**Problem.** The epoxy compound of a moulded package has vitrified and is stored at constant temperature. From vitrification onward, the logarithm of its reaction rate falls linearly with conversion. Derive the conversion as a function of time, find the gain per decade of time at late stages, and apply the result to storage at 80 °C.

## Premises and conventions

1. The conversion $\alpha$ is the fraction of reactive groups that have reacted, so $0\le\alpha\le 1$. The rate is $r=d\alpha/dt$.
2. Time $t$ is counted from vitrification, where $\alpha(0)=\alpha_v<1$. The temperature is constant for $t\ge 0$. If the compound vitrifies on cooling from the mould, the cooling is treated as instantaneous, and $t=0$ is also the start of storage.
3. For $\alpha\ge\alpha_v$ the rate depends on conversion alone and obeys
$$\frac{d\ln r}{d\alpha}=-\frac{1}{\delta},\qquad r(\alpha_v)=R .$$
The conversion scale $\delta>0$ is a pure number, and the initial rate $R>0$ is an inverse time. Both are constant at the storage temperature.
4. The law is applied up to $\alpha=1$ and no further.

The symbol $\ln$ is the natural logarithm, and a decade is a factor of ten in time.

## Step 1: the rate law

Integrate premise 3 from $\alpha_v$ to $\alpha$:
$$\ln\frac{r}{R}=-\frac{\alpha-\alpha_v}{\delta}.$$
Taking the exponential gives the differential equation for the conversion:
$$\frac{d\alpha}{dt}=R\,\exp\!\left(-\frac{\alpha-\alpha_v}{\delta}\right),\qquad \alpha(0)=\alpha_v .$$
A rise of $\delta$ in conversion therefore divides the rate by $e$.

## Step 2: scaled variables

Define
$$u=\frac{\alpha-\alpha_v}{\delta},\qquad x=\frac{Rt}{\delta}.$$
Both are pure numbers. Since $dt=(\delta/R)\,dx$ and $d\alpha=\delta\,du$, the left side of the rate law becomes $R\,du/dx$. Dividing by $R$ leaves
$$\frac{du}{dx}=e^{-u},\qquad u(0)=0 .$$
The two material parameters have disappeared from the equation. They enter through the scales $\delta$ for conversion and
$$t_*=\frac{\delta}{R}$$
for time.

## Step 3: integration

Multiply the scaled equation by $e^{u}$, which is never zero. By the chain rule,
$$e^{u}\frac{du}{dx}=\frac{d}{dx}\,e^{u}=1 .$$
Integration from $0$ to $x$, with $e^{u(0)}=1$, gives
$$e^{u}=1+x,\qquad u=\ln(1+x).$$
Every solution must satisfy this equation, so the solution is unique. In the original variables,
$$\boxed{\alpha(t)=\alpha_v+\delta\,\ln\!\left(1+\frac{Rt}{\delta}\right)}$$

**Check by substitution.** At $t=0$ the logarithm vanishes and $\alpha=\alpha_v$. Differentiation gives
$$\frac{d\alpha}{dt}=\delta\,\frac{R/\delta}{1+Rt/\delta}=\frac{R}{1+Rt/\delta}.$$
The right side of the rate law is $R\,e^{-\ln(1+Rt/\delta)}$, which is the same expression. The equation and the initial condition are both satisfied.

## Step 4: early and late behaviour

For $y>0$,
$$\ln(1+y)=\int_0^y\frac{dz}{1+z}.$$
For $z>0$ the integrand lies between $1-z$ and $1$, because $(1-z)(1+z)=1-z^2<1$. Hence
$$y-\frac{y^2}{2}<\ln(1+y)<y .$$
With $y=Rt/\delta$ this yields, for $t>0$,
$$Rt\left(1-\frac{Rt}{2\delta}\right)<\alpha(t)-\alpha_v<Rt .$$
For $t\ll t_*$ the conversion therefore rises linearly at the initial rate $R$.

At any time the rate is
$$r(t)=\frac{R}{1+Rt/\delta}=\frac{\delta}{t+t_*}.$$
It has fallen to half its initial value at $t=t_*$. For $t\gg t_*$ it approaches $\delta/t$, which does not contain $R$.

The conversion itself retains a dependence on $R$. For $t>0$, factor $t/t_*$ out of the logarithm:
$$\alpha(t)=\alpha_v+\delta\ln\frac{t}{t_*}+\delta\ln\!\left(1+\frac{t_*}{t}\right).$$
The last term lies between $0$ and $\delta t_*/t$, so it vanishes as $t/t_*$ grows. Multiplying $R$ by a factor $k$ divides $t_*$ by $k$ and shifts the late-time line by $\delta\ln k$. Its slope against $\ln t$ remains $\delta$.

## Step 5: gain per decade

Let $\Delta(t)=\alpha(10t)-\alpha(t)$. With $x=Rt/\delta$,
$$\Delta(t)=\delta\ln\frac{1+10x}{1+x}.$$
To separate the late-time limit, write
$$\frac{1+10x}{1+x}=10\,\frac{1+10x}{10+10x},\qquad \frac{10+10x}{1+10x}=1+\frac{9}{1+10x}.$$
Therefore
$$\Delta(t)=\delta\ln 10-\delta\ln\!\left(1+\frac{9}{1+10x}\right).$$
The subtracted term is positive and decreases with $x$. The inequality $\ln(1+y)<y$ bounds it, so
$$\delta\ln 10-\frac{9\,\delta}{1+10x}<\Delta(t)<\delta\ln 10 .$$
The gain per decade thus increases with time and approaches its limit from below:
$$\boxed{\Delta(t)\to\delta\ln 10\quad\text{for } Rt/\delta\gg 1}$$
Here $\ln 10$ = 2.303.

There is also a form of the decade rule that holds at all times covered by the premises. Solving the boxed conversion law for time gives
$$t+t_*=t_*\exp\!\left(\frac{\alpha-\alpha_v}{\delta}\right).$$
A tenfold increase of $t+t_*$ therefore adds exactly $\delta\ln 10$ to the conversion. At late stages the ratio of $t+t_*$ to $t$ tends to one, which recovers the rule for decades of $t$.

## Step 6: end of the range

The logarithm has no upper bound, but conversion does. Setting $\alpha=1$ in the last equation gives the time at which the range of the formula ends:
$$t_1=t_*\left[\exp\!\left(\frac{1-\alpha_v}{\delta}\right)-1\right].$$
The solution applies for $0\le t\le t_1$. A decade from $t$ to $10t$ belongs to the late stage if $t\gg t_*$, and it lies within the range if $10t\le t_1$. Both conditions can be met if $\exp[(1-\alpha_v)/\delta]\gg 10$.

## Step 7: starting the clock later

Suppose that the first conversion reading is taken at time $t_0$ after vitrification, and let $s=t-t_0$ be the time since that reading. Write $\alpha_0=\alpha(t_0)$ and
$$R_0=r(t_0)=\frac{R}{1+Rt_0/\delta}.$$
The argument of the logarithm factorises:
$$1+\frac{R(t_0+s)}{\delta}=\left(1+\frac{Rt_0}{\delta}\right)\left(1+\frac{R_0s}{\delta}\right).$$
Taking logarithms gives
$$\alpha=\alpha_0+\delta\ln\!\left(1+\frac{R_0s}{\delta}\right).$$
The law keeps its form, but its time scale is now
$$\frac{\delta}{R_0}=t_*+t_0 .$$
Consequently, the gain per decade of $s$ approaches $\delta\ln 10$ when $s\gg t_*+t_0$. A clock started late delays the logarithmic regime on its own time axis, while $\delta$ is unchanged.

## Step 8: effect of an additional depletion factor

Premise 3 assigns the whole fall of the rate to one exponential. Now replace it by a rate with a further factor $g(\alpha)$ for the loss of unreacted groups:
$$r_g(\alpha)=g(\alpha)\,R\,\exp\!\left(-\frac{\alpha-\alpha_v}{\delta}\right).$$
Let $g$ be continuous, positive and non-increasing for $\alpha_v\le\alpha<1$, with $g(\alpha_v)=1$. The time needed to reach $\alpha$ is
$$t_g(\alpha)=\int_{\alpha_v}^{\alpha}\frac{d\alpha'}{r_g(\alpha')}
=\frac{1}{R}\int_{\alpha_v}^{\alpha}\frac{e^{(\alpha'-\alpha_v)/\delta}}{g(\alpha')}\,d\alpha' .$$
On the interval of integration, $g(\alpha)\le g(\alpha')\le 1$. If $t(\alpha)$ denotes the time without the factor, then
$$t(\alpha)\le t_g(\alpha)\le\frac{t(\alpha)}{g(\alpha)} .$$
Each conversion is reached no earlier than before. At a given time, the logarithmic law is therefore an upper bound on the conversion with depletion. For first-order depletion the factor is
$$g(\alpha)=\frac{1-\alpha}{1-\alpha_v}.$$

## Numerical illustration: storage at 80 °C

Consider a model moulding compound with these assumed parameters at the storage temperature:

- conversion at vitrification $\alpha_v$ = 0.88
- conversion scale $\delta$ = 0.01
- initial rate $R$ = 10⁻⁷ s⁻¹

The results belong to this model compound. Its time scale is $t_*=\delta/R$ = 1.00 × 10⁵ s. The boxed conversion law and $r=\delta/(t+t_*)$ give:

| Time since vitrification (s) | Conversion | Rate (s⁻¹) |
|---|---:|---:|
| 10⁶ | 0.90398 | 9.09 × 10⁻⁹ |
| 10⁷ | 0.92615 | 9.90 × 10⁻¹⁰ |
| 10⁸ | 0.94909 | 9.99 × 10⁻¹¹ |

The first decade in the table adds 0.02217 to the conversion, and the second adds 0.02294. The late-time limit is $\delta\ln 10$ = 0.02303. Both gains lie below this limit, and the second is closer to it, as Step 5 requires.

From what time on does the conversion follow the late-time line $\alpha_v+\delta\ln(t/t_*)$? The plot compares this line with the boxed conversion law on a logarithmic time axis, for $\alpha_v$ = 0.88, $\delta$ = 0.01 and $R$ = 10⁻⁷ s⁻¹. The law stays close to $\alpha_v$ well before $t_*$ and bends upward around $t_*$; at 10⁶ s, one decade after $t_*$, it lies only 0.00095 above the line.

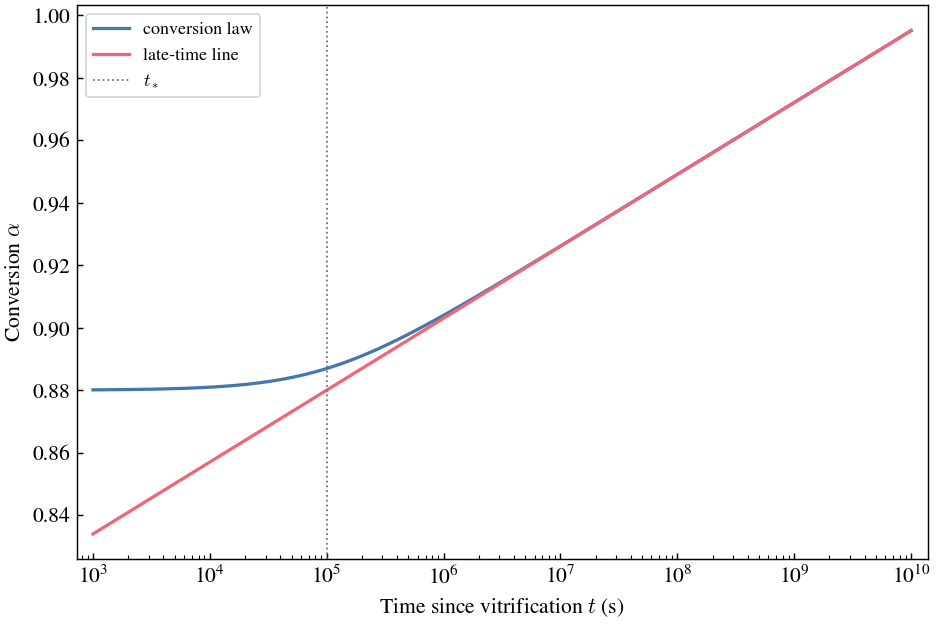

The end of the range is $t_1$ = 1.63 × 10¹⁰ s, which is later than every time in the table. If the rate had stayed at $R$, full conversion would have been reached after $(1-\alpha_v)/R$ = 1.20 × 10⁶ s.

For the depletion bound, take the conversion 0.92615 in the second row. The logarithmic law reaches it after 10⁷ s. With the first-order factor of Step 8, the integral gives 1.45 × 10⁷ s. This lies between the lower bound 10⁷ s and the upper bound $t/g$ = 1.62 × 10⁷ s.

For the stored model package, the decade from 10⁷ s to 10⁸ s thus raises the conversion by 0.02294 under the logarithmic law, and the ratio of this gain to $\delta\ln 10$ is 0.996.